# Kittel domain width of a perpendicular plate: limits and scaling

The width of stripe domains in a plate magnetised along its normal is set by a balance between wall energy and stray-field energy. In a thick plate the width grows as the square root of the thickness. In a thin plate it grows exponentially as the thickness falls. Between the two regimes lies a smallest width.

## Premises and conventions

Units are SI. An energy $E$ is counted per unit area of the plate and includes both faces.

- The plate fills $-t/2<z<t/2$, is infinite along $x$ and $y$, and lies in vacuum with no applied field.
- The magnetisation is rigid and equals $\pm M_s\hat z$ in alternating stripes parallel to $y$. Each stripe has width $w$, so the period is $2w$.
- The walls run straight through the plate. The energy is minimised within this family of patterns, with $w$ as the free variable.
- The walls are sharp: their width parameter obeys $\Delta\ll w$ and $\Delta\ll t$. They cost a constant energy $\sigma$ per unit wall area.

For exchange stiffness $A$ and uniaxial anisotropy energy density $K\sin^2\theta$, with $\theta$ the angle from the normal, a Bloch wall free of volume charge has the profile $M_z=M_s\tanh(x/\Delta)$. Its parameters and the quality factor $Q$ are

$$\Delta=\sqrt{A/K},\qquad \sigma=4\sqrt{AK},\qquad Q=\frac{2K}{\mu_0M_s^2}.$$

Rigid magnetisation is the limit $Q\gg1$.

## Dimensional analysis

The rigid model contains an energy per area $\sigma$, an energy per volume $\mu_0M_s^2$ and a length $t$. The first two form the length

$$\ell=\frac{\sigma}{\mu_0M_s^2}=2Q\Delta .$$

The equilibrium width must therefore have the form $w=\ell\,f(t/\ell)$. Large $t$, small $\sigma$ and large $M_s$ are one and the same limit, called thick below. Small $t$, large $\sigma$ and small $M_s$ are the thin limit. Treating $A$ and $K$ separately adds one more dimensionless group, $Q$.

## Energy of the stripes

The upper face carries a square wave of magnetic surface charge,

$$\sum_{n\ \mathrm{odd}}m_n\sin k_nx,\qquad m_n=\frac{4M_s}{n\pi},\qquad k_n=\frac{n\pi}{w},$$

and the lower face carries the opposite charge. Write $\mathbf H=-\nabla\phi$. A sheet of charge $m\sin kx$ at height $z_0$ has the potential

$$\phi=\frac{m}{2k}\,e^{-k|z-z_0|}\sin kx ,$$

which solves Laplace's equation off the sheet and makes $H_z$ jump by $m\sin kx$ across it. The two faces together give harmonic $n$ the amplitude $(m_n/2k_n)(1-e^{-k_nt})$ on the upper face, and the opposite amplitude on the lower one.

The stray-field energy is $\mu_0/2$ times the mean product of charge and potential, summed over both faces. Different harmonics are orthogonal and $\sin^2$ averages to $1/2$, so each harmonic contributes $\mu_0m_n^2(1-e^{-k_nt})/4k_n$. There are $1/w$ walls per unit length, each of height $t$. The total is

$$E=\frac{\sigma t}{w}+E_d,\qquad E_d=\frac{4\mu_0M_s^2\,w}{\pi^3}\sum_{n\ \mathrm{odd}}\frac{1-e^{-n\pi t/w}}{n^3}.\tag{1}$$

With $\xi=\pi t/w$ and $\lambda=\ell/t$, the reduced energy $\varepsilon=E/(\mu_0M_s^2t)$ is

$$\varepsilon=\frac{\lambda\xi}{\pi}+\frac{4}{\pi^2\xi}\sum_{n\ \mathrm{odd}}\frac{1-e^{-n\xi}}{n^3}.$$

As $\xi\to0$, the sum $\sum_{n\ \mathrm{odd}}n^{-2}=\pi^2/8$ gives $\varepsilon\to1/2$, the energy of the uniformly magnetised plate.

## Equilibrium at any thickness

Differentiation gives $d\varepsilon/d\xi=[\lambda-\Lambda(\xi)]/\pi$, where

$$\Lambda(\xi)=\frac{4G(\xi)}{\pi\xi^2},\qquad G(\xi)=\sum_{n\ \mathrm{odd}}\frac{1-(1+n\xi)e^{-n\xi}}{n^3}.$$

The derivative of $G$ can be summed:

$$G'(\xi)=\xi\sum_{n\ \mathrm{odd}}\frac{e^{-n\xi}}{n}=\frac{\xi}{2}\ln\coth\frac{\xi}{2}.$$

Thus $G$ rises from $0$ to $G_\infty=\sum_{n\ \mathrm{odd}}n^{-3}=7\zeta(3)/8$. Integrating $G'$ turns the equilibrium condition into

$$\frac{\ell}{t}=\Lambda(\xi)=\frac{2}{\pi}\int_0^1 s\,\ln\coth\frac{\xi s}{2}\,ds .\tag{2}$$

The integrand falls with $\xi$, so $\Lambda$ decreases monotonically from infinity to zero. Equation (2) therefore has one root for each thickness, and the root increases with $t/\ell$. The energy falls from $\varepsilon=1/2$ up to that root and rises beyond it. In this model the stripes lie below the uniform state at every thickness.

## Thick plate: the Kittel law

For $w\ll t$ the exponentials in (1) vanish. The field of each face decays over a depth $w/\pi$, so $E_d$ no longer depends on $t$:

$$E=\frac{\sigma t}{w}+C\mu_0M_s^2\,w,\qquad C=\frac{4G_\infty}{\pi^3}=\frac{7\zeta(3)}{2\pi^3}.$$

The constant is $C$ = 0.136, of which each face supplies half. The minimum lies at the Kittel width

$$w_K=\sqrt{\frac{\sigma t}{C\mu_0M_s^2}}=\sqrt{\frac{\ell t}{C}}.\tag{3}$$

There the wall and field terms are equal, and their sum is $E_K=2\sqrt{C\mu_0M_s^2\sigma t}$. This is the fraction $4\sqrt{C\ell/t}$ of the energy of the uniform state. Since $w_K/t=\sqrt{\ell/(Ct)}$, the premise $w\ll t$ means $t\gg\ell/C$.

**Leading correction.** The condition $\lambda=4G/(\pi\xi^2)$ can be rewritten as

$$w=w_K\sqrt{G_\infty/G(\xi)} .$$

Because $G<G_\infty$, the Kittel width is a lower bound, and $w/w_K$ falls monotonically to 1 as the plate thickens. For large $\xi$ the $n=1$ term gives $G\simeq G_\infty-(1+\xi)e^{-\xi}$, so

$$w\simeq w_K\left[1+\frac{(1+\xi_K)\,e^{-\xi_K}}{2G_\infty}\right],\qquad \xi_K=\frac{\pi t}{w_K}=\pi\sqrt{\frac{Ct}{\ell}} .\tag{4}$$

This term comes from the coupling between the two faces. It vanishes faster than any power of $\ell/t$.

## Thin plate: exponential growth

In (2), split the logarithm as $\ln\coth y=-\ln y+\ln(y\coth y)$ with $y=\xi s/2$. The first part integrates in closed form:

$$\pi\lambda=\ln\frac{2}{\xi}+\frac12+R(\xi),\qquad R(\xi)=2\int_0^1 s\,\ln\!\left(\frac{\xi s}{2}\coth\frac{\xi s}{2}\right)ds .$$

Solving for the $\xi$ in the logarithm gives

$$w=w_0\,e^{-R(\xi)},\qquad w_0=\frac{\pi}{2\sqrt e}\;t\,\exp\frac{\pi\ell}{t}.\tag{5}$$

The function $y\coth y$ increases from 1, so $R$ is positive and increasing. Hence $w_0$ is an upper bound, and $w_K<w<w_0$ at every thickness. The two asymptotes do not intersect.

**Leading correction.** The expansion $\ln(y\coth y)=y^2/3+O(y^4)$ gives $R=\xi^2/24+O(\xi^4)$. For $w\gg t$,

$$w\simeq w_0\left(1-\frac{\xi_0^2}{24}\right),\qquad \xi_0=\frac{\pi t}{w_0}=2\sqrt e\;e^{-\pi\ell/t}.$$

The energy gained over the uniform state follows by integrating $d\varepsilon/d\xi$ from zero to the root. At leading order,

$$\frac12-\varepsilon\simeq\frac{1}{\pi^2}\int_0^{\xi}\ln\frac{\xi}{\xi'}\,d\xi'=\frac{\xi}{\pi^2}.$$

The gain thus shrinks as $e^{-\pi\ell/t}$ while the width diverges.

## Crossovers and scaling exponents

The whole curve $f$ follows in parametric form from (2):

$$\frac{t}{\ell}=\frac{\pi\xi^2}{4G(\xi)},\qquad \frac{w}{\ell}=\frac{\pi^2\xi}{4G(\xi)} .$$

Define $g=\xi G'/G$, which is less than 2 because $\Lambda$ decreases. Logarithmic differentiation gives the thickness exponent $\nu$, and the form $w=\ell f(t/\ell)$ fixes the other two:

$$\nu=\frac{\partial\ln w}{\partial\ln t}=\frac{1-g}{2-g},\qquad \frac{\partial\ln w}{\partial\ln\sigma}=1-\nu,\qquad \frac{\partial\ln w}{\partial\ln M_s}=-2(1-\nu).$$

Since $1-\nu=1/(2-g)$ is positive, the width rises with $\sigma$ and falls with $M_s$ at every thickness. Its dependence on $t$ changes sign at $g=1$, that is, where $\xi G'-G=0$.

There is one such point. The derivative $2G'''=(\xi\coth\xi-2)/\sinh\xi$ changes sign once, so $G''$ falls from $+\infty$, passes through zero and then approaches zero from below. The function $\xi G'-G$ has derivative $\xi G''$. It therefore rises from zero and then falls to $-G_\infty$, crossing zero once. The crossing is at $\xi$ = 1.60 and marks the smallest width $w_{\min}$.

Compared with its two bounds, the Kittel width (3) and the thin-plate width (5), the root of (2) follows $w_0$ in thin plates and $w_K$ in thick ones, and lies between them throughout. The plot shows all three in units of $\ell$ on logarithmic axes, so the curves are the same for every plate with rigid domains and sharp walls. The smallest width, 7.52$\,\ell$ at $t$ = 3.82$\,\ell$, falls in the crossover, where the root departs visibly from both asymptotes.

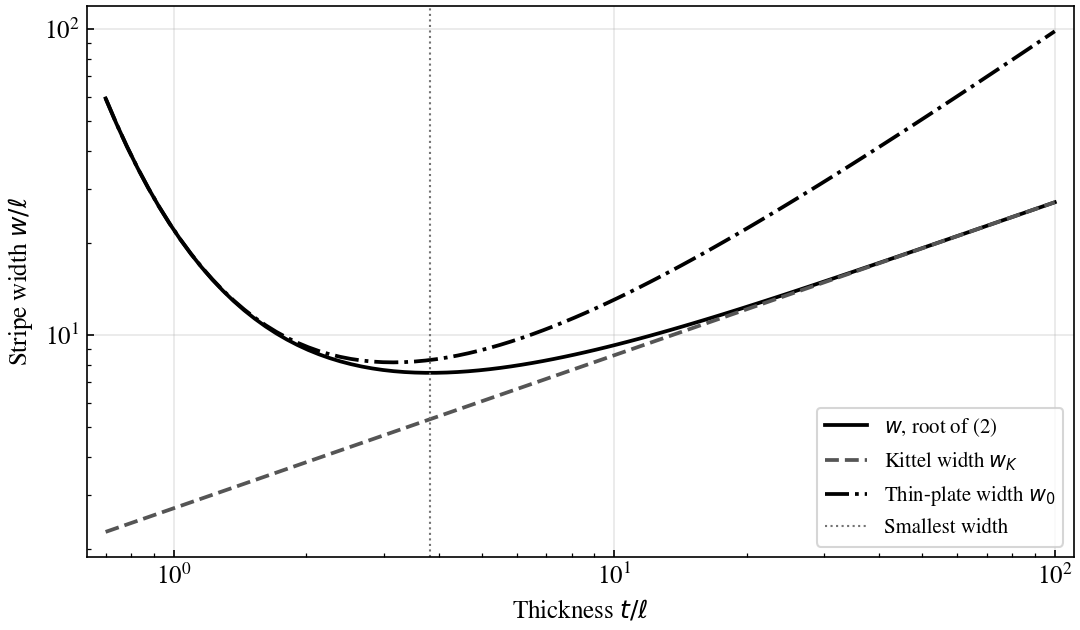

| Regime | Exponent of $t$ | Exponent of $\sigma$ | Exponent of $M_s$ |
|---|---|---|---|
| Thin | $1-\pi\ell/t$ | $\pi\ell/t$ | $-2\pi\ell/t$ |
| Smallest width | $0$ | $1$ | $-2$ |
| Thick | $1/2$ | $1/2$ | $-1$ |

Four landmarks, computed from (2), locate the crossover. They are pure numbers, shared by all plates that meet the premises.

| Landmark | $t/\ell$ | $w/\ell$ |
|---|---|---|
| $w_0$ exceeds $w$ by 1% | 1.64 | 10.5 |
| Smallest width | 3.82 | 7.52 |
| $w=t$ | 8.88 | 8.88 |
| $w$ exceeds $w_K$ by 1% | 25.6 | 13.9 |

## Corrections in anisotropy and wall width

Each correction below is taken separately, in the thick limit and at fixed $\sigma$.

**Finite $Q$.** Let the magnetisation in a domain tilt towards $x$ by a small angle $\theta$, and omit the exchange cost of the tilt under the premise $\Delta\ll w$. In the field $H_x$ of the rigid pattern the energy density changes by

$$K\theta^2-\mu_0M_sH_x\theta .$$

This is least at $\theta=H_x/(QM_s)$, where it equals $-\mu_0H_x^2/(2Q)$. The field of the tilt itself and the change of $M_z$ contribute terms of order $\mu_0M_s^2\theta^2$, which are second order in $1/Q$.

The field of a single face is equally strong on its two sides, and $H_x^2$ and $H_z^2$ have equal averages along $x$. The integral of $\mu_0H_x^2/2$ over the interior of the plate is therefore $E_d/4$. The tilt replaces $C$ by $C[1-1/(4Q)]$, and to first order

$$w\simeq w_K\left(1+\frac{1}{8Q}\right).\tag{6}$$

At fixed $K$, raising $M_s$ lowers $Q$. The law $w_K\propto1/M_s$ thus holds under the premise $\mu_0M_s^2\ll2K$.

**Finite $\Delta$.** Consider the effect of the wall profile on the surface charge. Walls of tanh shape correspond to convolving the square wave with $\mathrm{sech}^2(x/\Delta)/(2\Delta)$. This multiplies $m_n$ by the Fourier transform of that kernel,

$$F_n=\frac{nb}{\sinh nb},\qquad b=\frac{\pi^2\Delta}{2w}.$$

For $nb\ll1$ we have $1-F_n^2\simeq n^2b^2/3$. The sum $\sum n^{-3}$ then loses $(b^2/3)\sum 1/n$, taken over odd $n$ up to about $1/b$, while the higher harmonics change it by $O(b^2)$. Hence

$$\sum_{n\ \mathrm{odd}}\frac{F_n^2}{n^3}=G_\infty-\frac{b^2}{6}\left[\ln\frac1b+O(1)\right].$$

Apart from the logarithm, the resulting change of $E_d$ varies as $1/w$ and acts as a reduction of the wall term. The two terms of the energy are equal at $w_K$, so to logarithmic accuracy

$$w\simeq w_K\left[1-\frac{b^2\ln(1/b)}{12\,G_\infty}\right],\tag{7}$$

with $b$ evaluated at $w_K$. Here $b^2$ is proportional to $1/t$.

The sharp-wall premises can also be expressed through $Q$. The smallest width is 15.0 times $Q\Delta$, so $Q\gg1$ secures $\Delta\ll w$ at every thickness. The premise $\Delta\ll t$ reads $t/\ell\gg1/(2Q)$ and bounds the thin regime from below.

## Numbers for a model hexaferrite plate

As a model of a barium hexaferrite plate with its easy axis along the normal, take the assumed round values $M_s$ = 400 kA/m, $K$ = 300 kJ/m³ and $A$ = 6 pJ/m. All results below belong to this model. The derived parameters are $\sigma$ = 5.37 mJ/m², $\Delta$ = 4.47 nm, $\ell$ = 26.7 nm and $Q$ = 2.98.

The table compares the root of (2), for rigid domains and sharp walls, with the bounds (3) and (5).

| $t$ (µm) | $t/\ell$ | $w_K$ (µm) | $w$ (µm) | $w_0$ (µm) |
|---|---|---|---|---|
| 0.0400 | 1.50 | 0.0887 | 0.308 | 0.310 |
| 0.100 | 3.75 | 0.140 | 0.201 | 0.220 |
| 0.300 | 11.2 | 0.243 | 0.258 | 0.378 |
| 1 | 37.5 | 0.444 | 0.445 | 1.04 |
| 10 | 375 | 1.40 | 1.40 | 9.61 |

The smallest width is 201 nm, reached at $t$ = 102 nm. Width and thickness are equal at 237 nm. The root of (2) exceeds the Kittel width by less than 1% for thicknesses above 682 nm.

In the thick limit, $w\ll t$, the first-order anisotropy term in (6) is 4.2% , independent of thickness.

For the plate of thickness 10 µm, the Kittel width is 1.40 µm. The energy is $E_K$ = 76.5 mJ/m², which is 7.6% of that of the uniform state. Face coupling widens the stripes by the fraction 2.1 × 10⁻⁹, and the logarithmic wall term in (7) narrows them by the fraction 8 × 10⁻⁵. Both are smaller than the anisotropy term, which raises the width to 1.46 µm.